# Does shot noise set a minimum energy for a dot product computed in a flash array?

## Question

I am modelling a flash array as an analogue multiplier. The charge stored in each cell sets its subthreshold current, which is the weight. The input is the length of the pulse that turns the cell on, and the bit line integrates the total current. I want an output of 12 bits from an integration window of 1 µs.

If the cells have full shot noise, is there a minimum energy per output, and can I lower it with a longer window or more cells? I would like to see two independent derivations and what each assumes, because I do not see why a diffusion current should obey a rule for counting electrons.

## Answer

There is a minimum. If the full-scale charge $Q$ is drawn from a supply of voltage $V$ and has to be at least $2^b$ times the rms noise, then

$$Q\ge q\,2^{2b},\qquad E\ge qV\,2^{2b},\tag{1}$$

where $q>0$ is the elementary charge and $E$ is the energy per full-scale output. Neither the window nor the number of cells appears. The first derivation below counts electrons. The second treats the channel as a continuous conductor with thermal noise.

### Definitions

Cell $j$, one of $N$, carries a mean current $I_j\ge0$ for a time $t_j$ within the window $\tau$. Currents are counted positive for electron flow from source to drain. The collected charge $X$ is a random variable, and its mean is the dot product:

$$\langle X\rangle=\sum_{j=1}^{N}I_jt_j .$$

Full scale $Q$ is the largest mean that the array is designed to deliver, and $\sigma$ is the standard deviation of $X$ at full scale. A resolution of $b$ bits means

$$\frac{Q}{\sigma}\ge2^b,\tag{2}$$

so that the rms noise does not exceed one step $Q/2^b$.

The integrator holds all cells at the same drain–source voltage $V_{DS}$, with $0<V_{DS}\le V$. All collected charge passes through the supply, and no energy is returned to it. The mean energy drawn by the cells for a full-scale output is therefore

$$E=VQ.\tag{3}$$

With temperature $T$ and Boltzmann's constant $k$, write $u=qV_{DS}/kT$.

### Route 1: count the electrons

Take full shot noise to mean that electrons cross a cell in one direction, at a constant mean rate, independently of one another. The mean number crossing cell $j$ is $m_j=I_jt_j/q$.

Divide the pulse into $M$ short slots, each of which passes one electron with probability $p=m_j/M$ and none otherwise. For a count $K$, define the generating function $G(z)=\langle z^K\rangle$. One slot has $G=1-p+pz$. Generating functions of independent counts multiply, so for the whole pulse

$$G_j(z)=\lim_{M\to\infty}\left[1+\frac{m_j(z-1)}{M}\right]^M=e^{m_j(z-1)}.$$

This is the generating function of a Poisson distribution. The cells are independent too, so the count on the bit line has

$$G(z)=\prod_jG_j(z)=e^{m(z-1)},\qquad m=\sum_jm_j=\frac{\langle X\rangle}{q}.$$

The individual weights and inputs have merged into the single number $m$. Differentiating at $z=1$ gives

$$\langle K\rangle=G'(1)=m,\qquad \operatorname{Var}K=G''(1)+G'(1)-G'(1)^2=m.$$

Since $X=qK$, its variance is $q^2m=q\langle X\rangle$, which is largest at full scale. There

$$\sigma^2=qQ,\qquad \frac{Q}{\sigma}=\sqrt{\frac{Q}{q}}.$$

Condition (2) becomes $Q/q\ge2^{2b}$, and (3) gives $E\ge qV\,2^{2b}$. This is (1).

The count can also include electrons that cross backwards. Let the forward and backward streams be independent Poisson processes with total means $m_+$ and $m_-$. A backward electron counts as $-1$, so

$$G(z)=\exp\left[m_+(z-1)+m_-(z^{-1}-1)\right].$$

The same derivatives give a mean of $m_+-m_-$ and a variance of $m_++m_-$. Suppose that both streams are Boltzmann populations crossing the same barrier. Measured from the drain's Fermi level, that barrier is higher by $qV_{DS}$ than measured from the source's, so $m_-/m_+=e^{-u}$. Then

$$\sigma^2=qQ\,\frac{1+e^{-u}}{1-e^{-u}}=qQ\coth\frac u2.\tag{4}$$

Full shot noise is the limit $u\to\infty$.

### Route 2: thermal noise of a continuous channel

This route assumes nothing about the statistics of arrivals. It finds the noise spectrum of one cell from Nyquist's theorem and passes it through the integrator.

**Mean current.** Model the subthreshold channel as the interval $0\le x\le L$, with a flat potential fixed by the gate and the stored charge. The electrons are non-degenerate, with number $n(x)$ per unit length and a constant diffusion coefficient $D$. The contacts fix $n(0)=n_0$ and $n(L)=n_0e^{-u}$. The steady current $I=-qD\,dn/dx$ is independent of $x$, so the profile is linear:

$$n(x)=n_0\left[1-(1-e^{-u})\frac xL\right],\qquad I=\frac{qDn_0}{L}\,(1-e^{-u}).$$

**Local noise.** A slice of length $\Delta x$ has conductance $g=q\mu n/\Delta x$, where $\mu$ is the mobility. Take each slice to be in local equilibrium at temperature $T$. By the classical Nyquist theorem it carries a noise current $\eta$ with one-sided spectral density $4kTg$, independent of the other slices. The Einstein relation $\mu kT=qD$ turns this into

$$S_\eta=\frac{4q^2Dn(x)}{\Delta x}.$$

**Terminal noise.** The fluctuations of current and density obey

$$\delta I=-qD\,\frac{\partial\,\delta n}{\partial x}+\eta(x,t).$$

Treat the channel quasi-statically: take the pulses to be long compared with the diffusion time $L^2/D$ and drop changes in the charge held in the channel. Then $\delta I$ is independent of $x$. Integrate from source to drain. The gradient term vanishes because the contacts hold $\delta n=0$ at both ends, leaving

$$\delta I=\frac1L\int_0^L\eta\,dx.$$

Each slice enters with weight $\Delta x/L$, and independent spectra add with the squares of their weights:

$$S_I=\frac{4q^2D}{L^2}\int_0^Ln\,dx=\frac{2q^2Dn_0}{L}\,(1+e^{-u}).$$

Eliminating $Dn_0/L$ in favour of the mean current gives

$$S_I=2qI\coth\frac u2.\tag{5}$$

For $u\to\infty$ this is the full shot-noise spectrum $2qI$. That answers your doubt about diffusion: the current and its thermal noise are both proportional to $Dn_0/L$, and the Einstein relation removes the factor $kT$ from their ratio.

**Integration.** Collecting current for a time $t_j$ is a linear filter with

$$H(f)=\int_0^{t_j}e^{-2\pi ift}\,dt,\qquad |H(f)|^2=\frac{\sin^2(\pi ft_j)}{(\pi f)^2}.$$

For stationary noise, the Wiener–Khinchin theorem gives the output variance as the integral of $S_I|H|^2$ over positive frequencies. The spectrum (5) is white, so with $y=\pi ft_j$,

$$\sigma_j^2=S_I\,\frac{t_j}{\pi}\int_0^\infty\frac{\sin^2y}{y^2}\,dy=\frac{S_It_j}{2}=qI_jt_j\coth\frac u2.$$

Adding the variances of independent cells at full scale gives $\sigma^2=qQ\coth(u/2)$, in agreement with (4). Conditions (2) and (3) now require

$$Q\ge q\,2^{2b}\coth\frac u2,\qquad E\ge qV\,2^{2b}\coth\frac u2.\tag{6}$$

Since $\coth(u/2)>1$, this implies (1), and it reduces to (1) as $u\to\infty$.

### Your numbers

Take $b$ = 12 and $\tau$ = 1 µs. For a model array, assume a supply of 1 V and 1024 equal cells, all conducting for the whole window at full scale. At the floor (1):

| Quantity | Formula | Value |
|---|---|---|
| Electrons collected | $2^{2b}$ | 1.68 × 10⁷ |
| Rms noise in electrons | $2^b$ | 4096 |
| Full-scale charge | $Q=q\,2^{2b}$ | 2.69 pC |
| Bit-line current | $Q/\tau$ | 2.69 µA |
| Current per cell | $Q/(N\tau)$ | 2.63 nA |
| Energy per output | $E=VQ$ | 2.69 pJ |
| Energy per multiplication | $E/N$ | 2.63 fJ |

In the language of route 2, the mean current over the window has a noise bandwidth $1/(2\tau)$ of 500 kHz. The spectrum $2qQ/\tau$ then gives an rms noise of 0.656 nA, which is the bit-line current divided by $2^b$. With an assumed $V_{DS}$ of 0.3 V and an assumed temperature of 300 K, the factor $\coth(u/2)$ in (6) exceeds one by 1.8 × 10⁻⁵.

A longer window lowers the required current and leaves the energy unchanged. More cells lower the energy per multiplication, but the full contribution of one cell shrinks to $2^b/N$ steps, here 4. Each added bit multiplies the floor by four: at 8 bits it is 10.5 fJ.

### What each route assumes

**Both routes** use independent cells, fixed non-negative weights, noiseless pulse lengths, criterion (2) and the energy account (3). Further noise that is independent of the cell noise adds variance, and further circuitry adds energy, so neither can lower the bound. The bound refers to full scale: an output at a fraction of full scale draws that fraction of $E$.

The prefactor depends on the criterion. An error spread uniformly over one step has a variance of 1/12 of the squared step. If you require $\sigma^2$ to stay below that variance, the floors on $Q$ and $E$ are 12 times higher.

**Route 1** assumes discrete charges that cross independently at a constant rate. To reach (1) it needs no channel model and no temperature, and it yields the whole distribution of the output. Boltzmann statistics enter with the backward stream in (4).

Independence is essential. If the slots keep a finite length, with at most one electron in each, the count is binomial with mean $Mp$ and variance $Mp(1-p)$. With the same $p$ in every cell, $\sigma^2=(1-p)\,qQ$, and the floor falls by the factor $1-p$.

**Route 2** assumes non-degenerate electrons diffusing in a fixed flat potential, local equilibrium at one temperature, contacts that fix the end densities, and quasi-static response. It yields the variance without specifying the distribution, and it derives full shot noise as the large-$u$ limit of the channel model.

The result depends on the channel model. Replace the cell by an ohmic conductance $g_0$ with Nyquist noise $4kTg_0$ and current $g_0V_{DS}$. The same filter gives $\sigma^2=2kTQ/V_{DS}$, and hence $E\ge2kT\,(V/V_{DS})\,2^{2b}$. This lies below the floor in (1) when $qV_{DS}>2kT$, so (1) is a statement about cells with at least full shot noise.

**In either route**, lowering the supply cannot take the energy to zero. Put $w=qV/2kT$. Because $V_{DS}\le V$ and $\coth$ is a decreasing function, (6) gives

$$E\ge2kT\,2^{2b}\,w\coth w>2kT\,2^{2b},$$

where the last step uses $\tanh w<w$ for $w>0$. For 12 bits at the assumed 300 K, this limit is 139 fJ per full-scale output.

The minimum energy falls with the supply along the shot-noise line (1), then levels off at the thermal limit $2kT\,2^{2b}$; the two asymptotes cross at $V=2kT/q$, which is 52 mV. The plot shows the bound (6) against $V$ in the most favourable case, $V_{DS}=V$, for 12 bits at 300 K. Below the crossing, a lower supply saves little, because the backward stream adds noise and the required charge grows almost as $1/V$.

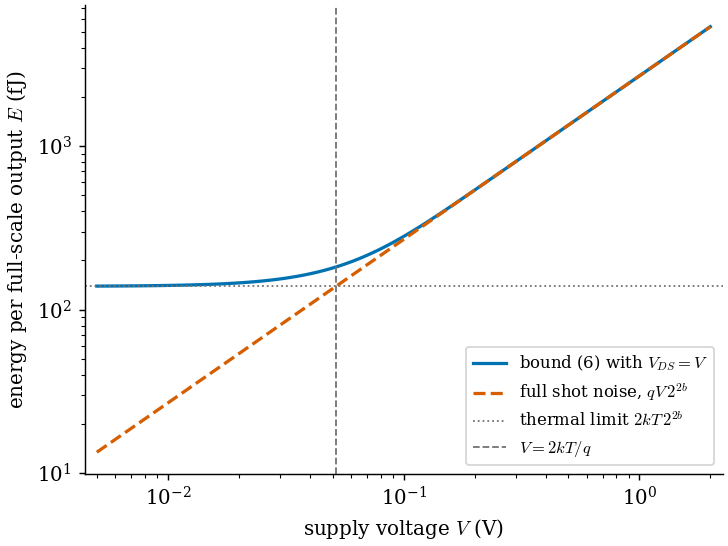

